## Question

I am modelling a polishing pad whose asperities are worn by the wafer and renewed by a conditioner. The wafer sits at a fixed separation $d$ above the pad's reference plane. An asperity of height $z>d$ is compressed by $u=z-d$ and loses height at speed $cu$. The conditioner renews asperities at rate $q$, with fresh heights drawn from a distribution $\phi_0$, which I take as exponential with a scale of 5 µm. What is the steady height distribution, how does it behave at the wafer plane, and how much load does the worn pad carry?

## Answer

With $r=q/c$, the steady density above the wafer plane is

$$\phi(u)=r\,u^{r-1}\int_u^\infty x^{-r}\phi_0(x)\,dx ,$$

it diverges as $u\to0^+$ when $q\le c$, and linear-spring asperities carry $q/(q+c)$ times the load of the fresh pad at the same $d$. The derivation follows.

### Premises and conventions

1. $\phi(u,t)\,du$ is the number of asperities per nominal pad area with interference between $u$ and $u+du$. Negative $u$ means that the asperity lies below the wafer plane. $\phi_0(u)$ is the fresh density in the same variable, so it contains the fixed $d$.
2. For $u>0$ wear gives $\dot u=-cu$ with constant $c>0$. For $u\le0$ there is no wear.
3. In a time $dt$ each asperity is renewed with probability $q\,dt$, with $q>0$, whatever its height or history. Its new height is drawn from the fresh distribution.
4. The total number $N$ of asperities per area is constant, and $\phi$ and $\phi_0$ both integrate to $N$ over all heights.
5. $\phi_0$ is bounded, has a finite first moment over $u>0$, and tends to a positive value $\phi_0(0^+)$ at the wafer plane.
6. Each compressed asperity pushes back with force $\kappa u$, independently of its neighbours and of its wear.

### Step 1: the balance equation

Take a fixed interval $0<u_1<u<u_2$. Wear moves asperities towards smaller $u$, so they enter at $u_2$ at rate $cu_2\phi(u_2)$ and leave at $u_1$ at rate $cu_1\phi(u_1)$. Renewal removes $q\phi\,du$ per unit time from each $du$. Over the whole pad, $qN$ asperities are renewed per unit time, and a fraction $\phi_0\,du/N$ of them lands in $du$, which adds $q\phi_0\,du$. Hence

$$\frac{d}{dt}\int_{u_1}^{u_2}\phi\,du=\big[cu\phi\big]_{u_1}^{u_2}+q\int_{u_1}^{u_2}(\phi_0-\phi)\,du .$$

Since the interval is arbitrary,

$$\frac{\partial\phi}{\partial t}=\frac{\partial}{\partial u}(cu\phi)+q(\phi_0-\phi),\qquad u>0 .$$

### Step 2: the steady solution

Set the time derivative to zero, divide by $c$ and expand the product:

$$u\phi'+(1-r)\phi=-r\phi_0 .$$

Multiplication by $u^{-r}$ turns the left side into a total derivative, because $(u^{1-r}\phi)'=u^{1-r}\phi'+(1-r)u^{-r}\phi$:

$$\frac{d}{du}\left(u^{1-r}\phi\right)=-r\,u^{-r}\phi_0(u).$$

Integrate from $u$ to some $U>u$:

$$u^{1-r}\phi(u)=U^{1-r}\phi(U)+r\int_u^U x^{-r}\phi_0(x)\,dx .$$

As $U\to\infty$ the integral converges, since $x^{-r}\le u^{-r}$ there and $\phi_0$ is integrable. So $U^{1-r}\phi(U)$ tends to a constant $C\ge0$. If $C$ were positive, $\phi(U)$ would approach $CU^{r-1}$, whose integral to infinity diverges for $r>0$. That contradicts the finite number of asperities. Therefore $C=0$, and

$$\boxed{\;\phi(u)=\frac qc\,u^{q/c-1}\int_u^\infty x^{-q/c}\phi_0(x)\,dx\;}$$

**A second route.** With renewal at constant rate $q$, the time $a$ since an asperity's last renewal has the steady density $qe^{-qa}$. An asperity that started at $x>0$ is now at $u=xe^{-ca}$. For given $a$, the density at $u$ is $\phi_0(ue^{ca})\,e^{ca}$, where the last factor is $dx/du$. Averaging over $a$ gives

$$\phi(u)=\int_0^\infty qe^{-qa}\,\phi_0(ue^{ca})\,e^{ca}\,da .$$

Substitute $x=ue^{ca}$, so that $da=dx/(cx)$ and $e^{-qa}=(x/u)^{-r}$. The boxed formula returns.

### Step 3: behaviour at the wafer plane

Put $x=uv$ in the boxed formula:

$$\phi(u)=r\int_1^\infty v^{-r}\phi_0(uv)\,dv .$$

**Case $q>c$.** The integrand is bounded by a constant times $v^{-r}$, which is integrable for $r>1$. By dominated convergence the limit may be taken inside:

$$\phi(0^+)=\frac{r}{r-1}\,\phi_0(0^+)=\frac{q}{q-c}\,\phi_0(0^+).$$

**Case $q\le c$.** Choose $\delta>0$ such that $\phi_0\ge\tfrac12\phi_0(0^+)$ on $(0,\delta)$. For $u<\delta$,

$$\phi(u)\ge\frac r2\,\phi_0(0^+)\int_1^{\delta/u}v^{-r}\,dv .$$

For $r\le1$ the right side grows without bound as $u\to0^+$, so $\phi$ diverges. The cause is the wear speed $cu$, which vanishes at the plane: asperities approach it exponentially in time and do not cross it.

### Step 4: number of contacts and load

Multiply the boxed formula by $u^m$, with $m=0$ or $1$, and integrate over $u>0$. All factors are non-negative, so Tonelli's theorem permits the exchange of integrals:

$$\int_0^\infty u^m\phi\,du=r\int_0^\infty x^{-r}\phi_0(x)\left[\int_0^x u^{m+r-1}du\right]dx=\frac{r}{r+m}\int_0^\infty x^m\phi_0(x)\,dx .$$

- For $m=0$ the factor is 1. The number of contacts is that of the fresh pad, and the divergence in Step 3 is integrable.
- For $m=1$, multiplication by $\kappa$ gives the pressure $p$ on the nominal area:

$$\boxed{\;\frac{p}{p_0}=\frac{r}{r+1}=\frac{q}{q+c}\;},\qquad p_0=\kappa\int_0^\infty x\,\phi_0(x)\,dx .$$

This ratio does not depend on the shape of $\phi_0$.

**Approach to the steady load.** Wear reduces each force $\kappa u$ at relative rate $c$, and renewal replaces the current load by the fresh one at rate $q$. Thus

$$\dot p=-cp+q(p_0-p).$$

If the pad is fresh at $t=0$, the solution is

$$\frac{p(t)}{p_0}=\frac{q+c\,e^{-(q+c)t}}{q+c},$$

so the load settles with time constant $1/(q+c)$.

### Step 5: exponential fresh heights

Let the fresh density in height be $(N/s)e^{-z/s}$ for $z\ge0$, and let $d\ge0$. With $z=d+u$,

$$\phi_0(u)=B\,e^{-u/s},\qquad B=\frac Ns\,e^{-d/s},\qquad u>0 .$$

Write $y=u/s$ and $\Gamma(a,y)=\int_y^\infty t^{a-1}e^{-t}dt$. The substitution $x=st$ in the boxed density gives

$$\phi(u)=B\,r\,y^{r-1}\,\Gamma(1-r,y).$$

For $r=\tfrac12$, putting $t=w^2$ gives $\Gamma(\tfrac12,y)=\sqrt\pi\,\mathrm{erfc}\sqrt y$, hence

$$\phi(u)=\frac B2\sqrt{\frac{\pi}{y}}\;\mathrm{erfc}\sqrt y .$$

The fresh pressure is $p_0=\kappa Bs^2=\kappa Nse^{-d/s}$.

The share of contacts below a given interference follows from the steady balance. Integrate it from $0$ to $u$, using $u\phi\to0$ at the plane. This limit holds because $u\phi(u)=r\int_u^\infty(u/x)^r\phi_0(x)\,dx$, whose integrand is bounded by $\phi_0$ and tends to zero at each $x$. The result is

$$\int_0^u\phi\,du'=\int_0^u\phi_0\,du'+\frac cq\,u\,\phi(u).$$

Division by the number of contacts, $Bs$, gives the share

$$S(u)=1-e^{-y}+\frac cq\,\frac{y\,\phi(u)}{B}.$$

### Numerical illustration

Take a model pad with the given scale $s=$ 5 µm. The other parameters are assumed:

- asperity density $N=$ 200 mm⁻²
- separation $d=$ 15 µm
- asperity stiffness $\kappa=$ 1000 N/m
- wear coefficient $c=$ 0.002 s⁻¹
- renewal rate $q=$ 0.001 s⁻¹

Then $r=\tfrac12$, so $q<c$ and the density diverges at the wafer plane as $u^{-1/2}$. The prefactor is $B=$ 1.99 mm⁻² µm⁻¹, and the densities are:

| $u$ (µm) | fresh $\phi_0$ (mm⁻² µm⁻¹) | steady $\phi$ (mm⁻² µm⁻¹) |
|---|---|---|
| 0.5 | 1.80 | 3.65 |
| 5 | 0.733 | 0.278 |
| 10 | 0.270 | 0.0568 |

At the smallest listed interference the steady density exceeds the fresh one; at the two larger ones it lies below. The number of contacts stays at 9.96 mm⁻², but the share with $u<$ 0.5 µm rises from 9.52 % to 46.2 %.

The plot below shows the fresh density and the steady densities for $r=\tfrac12$ and $r=2$ against the interference, with $s=$ 5 µm, $N=$ 200 mm⁻² and $d=$ 15 µm held fixed. Towards the wafer plane the steady density for $r=\tfrac12$ keeps rising, as a straight line on the logarithmic axes, whereas for $r=2$ it levels off at twice the fresh value.

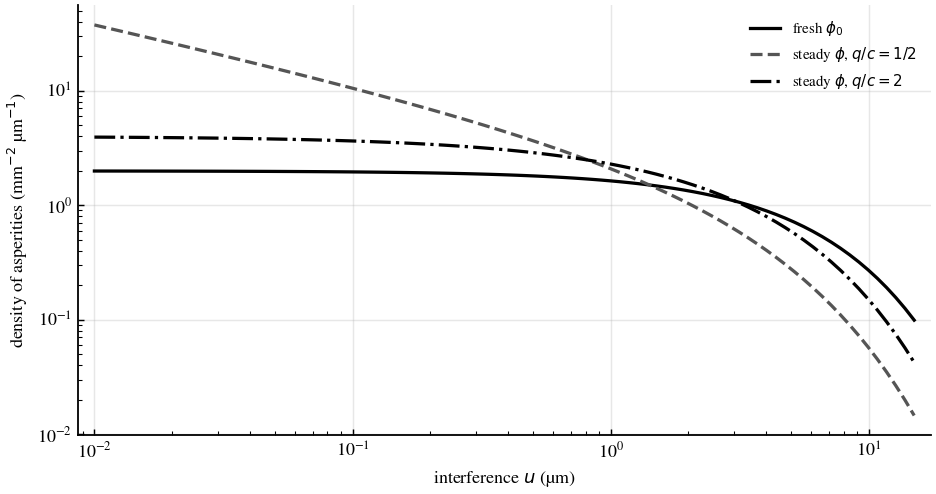

The pressure falls from $p_0=$ 49.8 kPa on the fresh pad to

$$p=\frac{q}{q+c}\,p_0=\frac{p_0}{3},$$

which is 16.6 kPa, with a time constant of 333 s.